Dear Marta,

You asked how the shielding of the iodide nucleus responds when one condition is changed: the nuclear charge, the electron count, or the applied field. I take I⁻ (Z = 53) and Cs⁺ (Z = 55), each with N = 54 electrons, as free ions. The premises are a non-relativistic treatment, a fixed point nucleus and a spherical closed shell.

THE RESULT TO BE USED

The convention is B(nucleus) = (1 − σ)B, so positive σ means a weaker field at the nucleus. With the gauge origin at the nucleus, a closed spherical shell has L = 0 and no paramagnetic term. The remaining current density is j = −(e²n/2m) B×r, where n is the electron number density. By the Biot–Savart law its field at the nucleus is (μ₀/4π)∫ r×j/r³ d³r. The angular average of r×(B×r) is (2/3)r²B, hence

σ = (μ₀e²/12πm) Σ⟨1/r⟩ = (α²/3) S.

Here S = Σ⟨1/r⟩ in atomic units, which I use from now on, and α²/3 is 17.75 ppm. The Hellmann–Feynman theorem adds S = −∂E/∂Z at fixed N.

In Thomas–Fermi theory the potential of a neutral atom is Zφ(x)/r, with r = bx, b = b₀Z^(−1/3) and b₀ = ½(3π/4)^(2/3). The function φ obeys

φ″ = φ^(3/2)/√x, φ(0) = 1, φ(∞) = 0.

Near the nucleus the potential is Z/r − S. With B₁ = −φ′(0) this gives

S = (B₁/b₀) Z^(4/3).

The slope B₁ follows from a minimum principle. Among functions f ≥ 0 with f(0) = 1 and f(∞) = 0, φ minimises the convex functional

J = ∫₀^∞ [½f′² + (2/5)f^(5/2)/√x] dx.

Multiplying the equation for φ by φ and integrating gives ∫φ′² dx + ∫φ^(5/2)/√x dx = B₁. Stationarity under stretching of x gives ∫φ′² dx = (2/5)∫φ^(5/2)/√x dx. Together they yield B₁ = (7/3)J_min.

Upper bound: the trial f = (1 + a√x)exp(−a√x) gives J = a²/16 + (4/5)K/a, with K = ∫₀^∞ (1+z)^(5/2) exp(−5z/2) dz. Minimising over a gives B₁ ≤ (7/16)[(32/5)K]^(2/3) = 1.589.

Lower bound: for any increasing p(x) that tends to 0, ½f′² ≥ pf′ − ½p². Integrating pf′ by parts and minimising over f at each x gives

J ≥ −p(0) − ½∫p² dx − (3/5)∫x^(1/3) p′^(5/3) dx.

With p = −(a²/2)exp(−a√x) the right side is 7a²/16 − κa⁴, where κ = (18/25)·4^(−5/3). Its maximum gives B₁ ≥ (7/3)(7/16)²/(4κ) = 1.563.

I use the upper value, so σ = 3.19 × 10⁻⁵ Z^(4/3) for the neutral reference. This exceeds the Thomas–Fermi value by at most 1.7 %. Ratios between neutral references do not depend on B₁.

The theory binds at most Z electrons (Lieb and Simon). For I⁻ the energy is therefore lowered towards its limit by moving the surplus electron to infinity, where its 1/r vanishes. The iodide estimate is that of the neutral reference, σ = 6340 ppm.

PREDICTIONS BY REASONING

1. Raise the nuclear charge by two, from I⁻ to Cs⁺. For a fixed electron state the energy is linear in Z, so the minimum energy is concave in Z, and −∂E/∂Z cannot fall. The shielding should rise. The power 4/3 suggests a fractional rise near (4/3)(2/53), or 5.03 %.

2. Take away one electron at fixed Z. From I⁻ the theory predicts no change, because the surplus electron already sits at infinity. From the neutral reference at Z = 55 to Cs⁺ the sign should be negative. The size should be small, because the charge is taken mainly where 1/r is small.

3. Strip Cs⁺ down to its innermost two electrons. The shielding must fall, but by a smaller fraction than the electron count. Each inner electron contributes nearly Z to S, so the fraction left should be near 2Z/S, or 29.3 %.

4. Double the applied field. The induced current is linear in B, so σ stays the same and the opposing field doubles.

THE CALCULATION

Change 2 comes first, because change 1 needs it. An ion of charge q = Z − N has a sharp edge at r₀ = bx₀. Inside it the potential is q/r₀ + Zφᵢ/r, where φᵢ obeys the same equation with φᵢ(0) = 1 and φᵢ(x₀) = 0. Hence

S(ion) = −Zφᵢ′(0)/b − q/r₀.

The function φᵢ lies nowhere above φ: at a positive maximum of φᵢ − φ the second derivative would be positive, a contradiction. This has two consequences. The ion's density is nowhere above the neutral one, so S(ion) ≤ S(neutral). Also −φᵢ′(0) ≥ B₁, so the loss in S is at most q/r₀.

It remains to bound r₀ from below. Let g = (1 + x/c)^(−3) with c = 12^(2/3). Then g″ equals g^(3/2)/√x times √(x/(x+c)), a factor below 1. The same maximum argument gives φᵢ ≤ g. The number of electrons inside x is therefore at most Z∫₀ˣ √t g(t)^(3/2) dt. With w = x/(x+c) this integral is

8w^(3/2) − (48/5)w^(5/2) + (24/7)w^(7/2).

To hold N electrons it must reach N/Z. For Cs⁺ this requires w ≥ 0.328, hence r₀ ≥ 0.597 bohr. The loss of shielding is at most 0.45 %. The predicted sign is confirmed, and the size is bounded.

Change 1. The neutral reference at Z = 55 has σ = 6660 ppm. Relative to iodide, the ratio (55/53)^(4/3) gives a rise of 5.06 %. The missing electron of Cs⁺ can reduce this to no less than 4.59 %. The shielding thus rises by an amount between these two values.

Change 3. For two electrons in a 1s² trial state with exponent k, the energy is k² − 2Zk + (5/8)k. Its minimum is at k = Z − 5/16, and S = 2k. This gives

σ = (2α²/3)(Z − 5/16),

or 35.50 ppm times (Z − 5/16). For a single 1s electron S = Z, and σ is 17.75 ppm times Z. The two-electron caesium ion has σ = 1940 ppm. Compared with the Thomas–Fermi reference at the same Z, the shielding falls by 70.9 %, and 29.1 % remains. The two electrons left are 3.70 % of the original number.

The plot below shows σ against Z for the neutral Thomas–Fermi reference, where the electron count equals Z, and for ions with the count held at two or one. The vertical line marks caesium, Z = 55, where the step from the top curve to the middle one is the loss just calculated. This gap widens as Z grows, because the neutral reference rises as Z^(4/3) and the two-electron shielding only linearly.

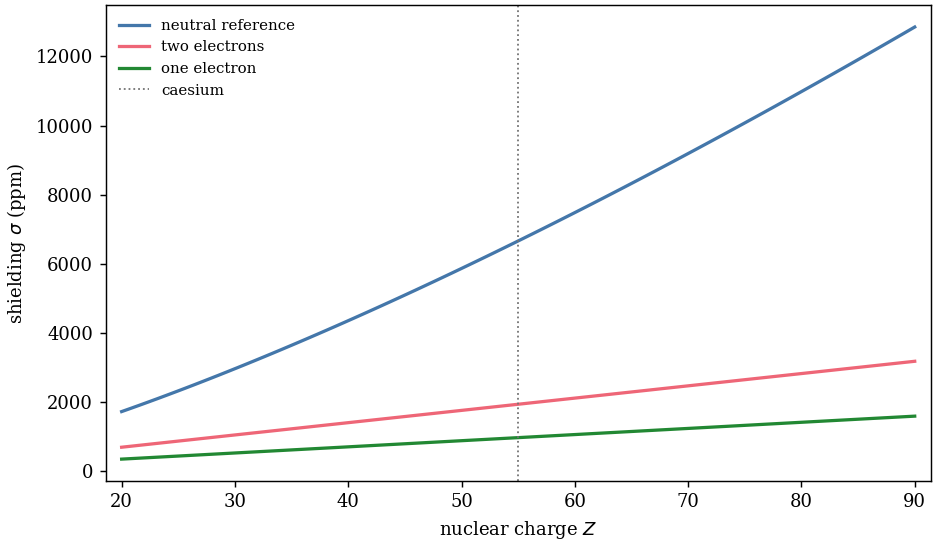

Change 4. At 10 T the opposing field at the iodide nucleus is 0.0634 T. At twice the applied field it is 0.127 T, while σ is unchanged.

In this model the shielding therefore responds strongly to the nuclear charge and to the inner electrons, and weakly to the outermost one.

Jonas